# Median thickness at the first crystal in a growing amorphous film

In a film that grows in the amorphous state, each deposition cycle adds material that can nucleate a crystal and gives the material already present more time to do so. The thickness at which the first crystal appears is a random quantity. We derive its probability distribution and its median, and then evaluate both for a model of amorphous Sb₂Te₃ grown by atomic layer deposition (ALD) at low temperature.

## 1. Premises

**P1. Steady growth.** The film is flat and uniform. It starts from zero thickness at time $t=0$ and grows at a constant speed $v$, so that its thickness is $h=vt$. For ALD with growth per cycle $g$ and cycle time $\tau$, purges included, the speed is $v=g/\tau$. Section 7 replaces this smooth growth by discrete steps.

**P2. Constant volume nucleation rate.** The temperature is fixed. In a short interval $\delta t$, an amorphous volume $V$ forms a nucleus with probability $JV\,\delta t$, to first order in $\delta t$. The rate $J$, a number per unit volume and unit time, is the same at all depths and for material of all ages. Events in separate volumes or separate time intervals are independent as long as the material is amorphous.

**P3. No other source of crystals.** The substrate interface, the free surface and the edges add no nucleation sites. The inspected region is a patch of fixed area $A$, and no crystal grows into it from outside.

**P4. Counting.** A nucleus means a crystal that survives, and it is counted from the moment it forms. Nucleation stops when deposition stops.

The **onset thickness** $H$ is the film thickness at the moment when the first nucleus forms anywhere in the patch. The **survival probability** is

$$S(h)=\Pr(H>h).$$

By P4, $S(h)$ is also the probability that a patch grown to thickness $h$ is found free of crystals. The **median onset thickness** $h_{50}$ is defined by $S(h_{50})=1/2$. Logarithms are natural logarithms.

## 2. The probability of no nucleus

Let $P(t)$ be the probability that the patch contains no nucleus at time $t$. If none has formed, then by P3 the whole patch is amorphous, and by P1 its volume is

$$V(t)=Avt.$$

Because we follow the patch up to its first nucleus and no further, the speed at which crystals grow afterwards does not enter.

The patch is free of nuclei at $t+\delta t$ if it is free at $t$ and no nucleus forms during the next $\delta t$. By P2 the two probabilities multiply:

$$P(t+\delta t)=P(t)\,\bigl[1-JAvt\,\delta t\bigr]$$

to first order in $\delta t$. The material added during the interval has volume $Av\,\delta t$ and is present for at most $\delta t$, so its contribution is of second order. Subtracting $P(t)$, dividing by $\delta t$ and letting $\delta t\to0$ gives

$$\frac{dP}{dt}=-JAvt\,P. \tag{1}$$

At $t=0$ there is no film, so $P(0)=1$. Dividing Eq. (1) by $P$ and integrating,

$$\ln P(t)=-\int_0^t JAv\,t'\,dt'=-\frac{JAvt^2}{2}.$$

We change from time to thickness with $t=h/v$ and obtain

$$S(h)=e^{-\Lambda(h)},\qquad \Lambda(h)=\frac{JAh^2}{2v}. \tag{2}$$

We call $\Lambda$ the **exposure**. It is the nucleation rate multiplied by the time integral of the film volume. Since $JA/v$ has the dimension of an inverse length squared, $\Lambda$ is a pure number.

## 3. Where the factor 1/2 comes from

The same exposure can be summed over layers instead of over time. A slice of thickness $dz$ at height $z$ above the substrate was deposited at time $z/v$. When the film reaches thickness $h$, this slice has the age $(h-z)/v$. Its exposure is $J$ times its volume $A\,dz$ times its age, and the sum over slices is

$$\Lambda(h)=\int_0^h JA\,\frac{h-z}{v}\,dz=J\cdot Ah\cdot\frac{h}{2v}. \tag{3}$$

This agrees with Eq. (2). The factor $Ah$ is the final volume, and $h/(2v)$ is the mean age of the material: the bottom slice has existed for the whole deposition time $h/v$, while the top slice has just arrived. Volume and mean age are each proportional to $h$, which makes the exposure quadratic in thickness.

## 4. The median onset thickness

The survival probability falls monotonically from 1 to 0, so it passes through 1/2 once. Setting $S(h_{50})=1/2$ in Eq. (2) and taking the logarithm gives

$$\frac{JAh_{50}^2}{2v}=\ln 2.$$

The positive root is the result:

$$\boxed{\,h_{50}=\sqrt{\frac{2v\ln 2}{JA}}\,} \tag{4}$$

It holds under premises P1 to P4. The corresponding deposition time $t_{50}=h_{50}/v$ and cycle count $n_{50}=h_{50}/g$ are

$$t_{50}=\sqrt{\frac{2\ln 2}{JAv}},\qquad n_{50}=\sqrt{\frac{2\ln 2}{JAg\tau}}. \tag{5}$$

Eliminating $JA/v$ between Eqs. (2) and (4) expresses the whole distribution through its median:

$$S(h)=2^{-(h/h_{50})^2}. \tag{6}$$

A patch grown to twice the median thickness therefore stays free of crystals with probability $2^{-4}=1/16$.

## 5. The spread of the onset

Define the length $h_0=\sqrt{2v/(JA)}$, so that $\Lambda=(h/h_0)^2$ and $h_{50}=h_0\sqrt{\ln 2}$. The probability density of the onset thickness is

$$f(h)=-\frac{dS}{dh}=\frac{2h}{h_0^2}\,e^{-h^2/h_0^2},$$

which is a Rayleigh distribution. With the substitution $u=h^2/h_0^2$, its first two moments become gamma-function integrals:

$$\langle H\rangle=h_0\int_0^\infty u^{1/2}e^{-u}\,du=\frac{\sqrt\pi}{2}\,h_0,\qquad \langle H^2\rangle=h_0^2\int_0^\infty u\,e^{-u}\,du=h_0^2.$$

The standard deviation is then $\sigma=h_0\sqrt{1-\pi/4}$. The ratio of mean to median is $\sqrt{\pi/(4\ln2)}$, or 1.06, and the ratio of standard deviation to mean is $\sqrt{4/\pi-1}$, or 0.523. Neither ratio contains $J$, $v$ or $A$. Within the premises, a change of process moves the onset but leaves its relative scatter unchanged.

For a process specification, let $Y$ be the required probability that a patch is free of crystals. Solving $S(h_Y)=Y$ gives the greatest thickness that meets the requirement:

$$h_Y=\sqrt{\frac{2v\ln(1/Y)}{JA}}=h_{50}\sqrt{\frac{\ln(1/Y)}{\ln 2}}. \tag{7}$$

## 6. Consequences for process and inspection

**Inspected area.** A region made of $m$ equal patches is free of crystals when each patch is. By independence its survival probability is $S^m$, so its exposure is $m$ times as large and its median is smaller by the factor $\sqrt m$. Four times the area halves the median. An onset thickness thus describes a film together with a stated area.

**Cycle time.** At fixed $g$ and $J$, Eq. (4) gives $h_{50}\propto\tau^{-1/2}$. Doubling the cycle time, for example through longer purges, divides the median by $\sqrt2$, because the material is twice as old at any given thickness.

**Extracting the rate.** By Eq. (2), a plot of $-\ln S$ against $h^2$ is a straight line through the origin with slope $JA/(2v)$. Equivalently, a known median gives

$$J=\frac{2v\ln 2}{A\,h_{50}^2}. \tag{8}$$

Since $J\propto h_{50}^{-2}$, a small relative error in the median produces, to first order, a relative error twice as large in the rate.

## 7. Growth in discrete cycles

To connect Eq. (4) with cyclic growth, replace P1 by a staircase. Each cycle adds a layer of thickness $g$ at one instant, a fraction $\theta$ of the way through the cycle, with $0\le\theta\le1$. The argument of Section 2 applies between the steps, so the survival probability is again $e^{-\Lambda}$, with $\Lambda$ equal to $J$ times the time integral of the volume.

Layer $k$ arrives at time $(k-1+\theta)\tau$. At the end of cycle $n$ its age is $(n-k+1-\theta)\tau$. Summing over layers as in Section 3,

$$\Lambda_n=JAg\tau\sum_{k=1}^{n}(n-k+1-\theta)=\frac{JAg\tau}{2}\,n\,(n+1-2\theta). \tag{9}$$

For $\theta=1/2$ this equals Eq. (2) with $h=ng$ and $v=g/\tau$. For general $\theta$, write $b=\theta-1/2$ and treat $n$ as a continuous variable. By Eq. (5), the condition $\Lambda_n=\ln2$ becomes $n(n-2b)=n_{50}^2$, with the positive root

$$n_*=b+\sqrt{n_{50}^2+b^2}. \tag{10}$$

The first completed cycle at which the survival probability is 1/2 or less is $n_*$ rounded up to a whole number. To bound the shift from $n_{50}$, use $|b|\le1/2$ and

$$0\le\sqrt{n_{50}^2+b^2}-n_{50}=\frac{b^2}{\sqrt{n_{50}^2+b^2}+n_{50}}\le\frac{1}{8n_{50}}.$$

It follows that

$$|n_*-n_{50}|\le\frac12+\frac{1}{8n_{50}}. \tag{11}$$

For $n_{50}\ge1$, the staircase therefore shifts the crossing point by less than one cycle.

## 8. Numerical illustration: a model of amorphous Sb₂Te₃

Consider a model Sb₂Te₃ film that grows in the amorphous state at a fixed low temperature and obeys P1 to P4. Its three parameters are assumed round values, so the results describe the model and are not measured properties of Sb₂Te₃:

- assumed growth per cycle $g$: 0.05 nm
- assumed cycle time $\tau$: 10 s
- assumed nucleation rate $J$: 10⁹ cm⁻³ s⁻¹

The inspected area is 100 µm². The target is a film 5 nm thick that is free of crystals with a probability $Y$ of at least 0.99.

The growth speed $v=g/\tau$ is 0.00500 nm/s, and the length $h_0$ is 10 nm. Equation (4) gives a **median onset thickness of 8.33 nm**. By Eq. (5) it is reached after 1665 s, or 166.5 cycles. With stepwise growth, Eq. (10) places the crossing between 166.0 cycles for $\theta=0$ and 167.0 cycles for $\theta=1$. The mean onset thickness is 8.86 nm, with a standard deviation of 4.63 nm.

The table applies Eqs. (4), (7) and (2) to the same film for four inspected areas.

| Area $A$ (µm²) | Median $h_{50}$ (nm) | Thickness limit $h_Y$ (nm) | $S$ at 5 nm |
|---|---|---|---|
| 1 | 83.3 | 10.0 | 0.998 |
| 10 | 26.3 | 3.17 | 0.975 |
| 100 | 8.33 | 1.00 | 0.779 |
| 1000 | 2.63 | 0.317 | 0.0821 |

On the 100 µm² patch the target thickness lies below the median, yet the survival probability of 0.779 misses the requirement. Solving Eq. (2) for the product $JA$ shows that the requirement at thickness $h$ is

$$JA\le\frac{2v\ln(1/Y)}{h^2}.$$

At the assumed rate, the model film meets the target on patches of up to 4.02 µm². To meet it on the full 100 µm² at the same growth speed, the nucleation rate must be at most 4.02 × 10⁷ cm⁻³ s⁻¹.

Setting $S=1/2$ in Eq. (2) gave the median, and the plot shows this crossing for the four areas of the table, at $J$ = 10⁹ cm⁻³ s⁻¹ and $v$ = 0.00500 nm/s. On the logarithmic thickness axis, each tenfold increase in area moves the survival curve to thicknesses smaller by a factor of 3.16 without changing its shape. At the target thickness of 5 nm, only the 1 µm² curve still lies above the required probability of 0.99.

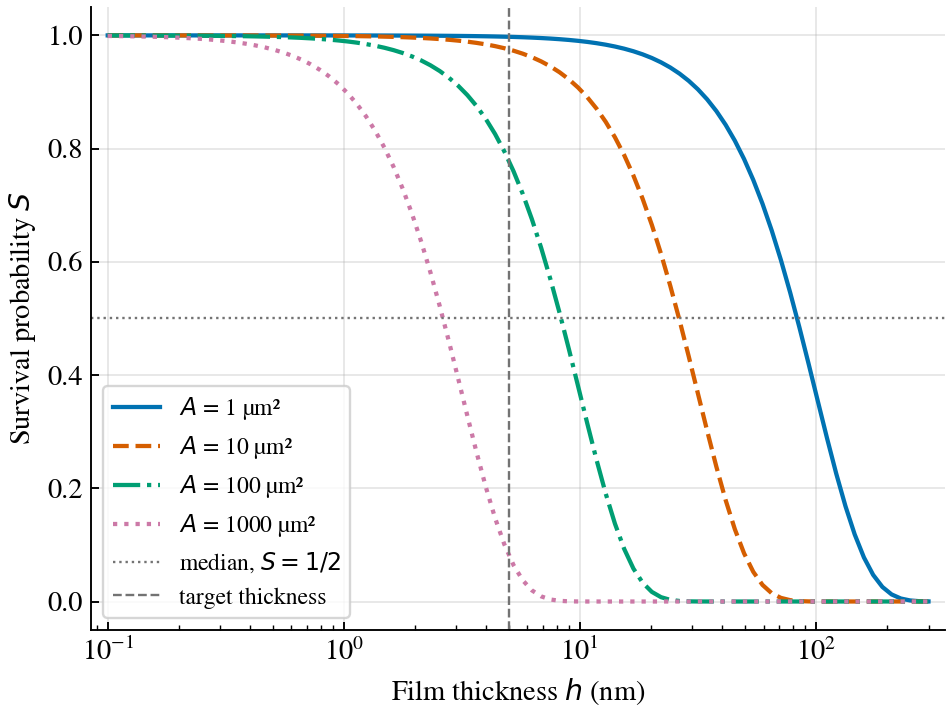

